# Voltage acceleration from threshold drift

A transistor's lifetime under gate bias can be estimated from shorter tests at higher voltage. One chooses a failure criterion, a fixed threshold shift, and records when each stressed device reaches it. The ratio of these times is the acceleration factor. The curves below come from a model of a p-channel transistor with an illustrative initial rate: trapped charge weakens the field that drives further trapping.

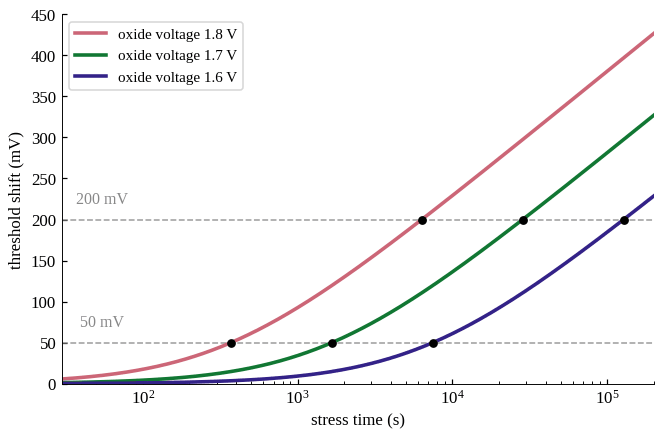

## Reading the factor

Along the 200 mV line, the outer dots lie near $6\times10^3$ and $1.3\times10^5$ s. Lowering the voltage by 0.2 V thus multiplies the time by about 20, or $\sqrt{20}\approx4.5$ per 0.1 V. One more such step puts the 1.5 V device near $6\times10^5$ s, beyond the right edge.

## Choosing the criterion

The dots on the 50 mV line have the same spacing. At equal shift, trapping has been slowed by the same fraction at every voltage, so voltage only rescales time. The lower criterion therefore gives the same factor sooner; the two dots on any one curve show the time saved.

Real drift often follows a small power of time instead. Comparing two criteria tests whether a single factor still suffices: unequal spacings mean that it depends on the chosen shift.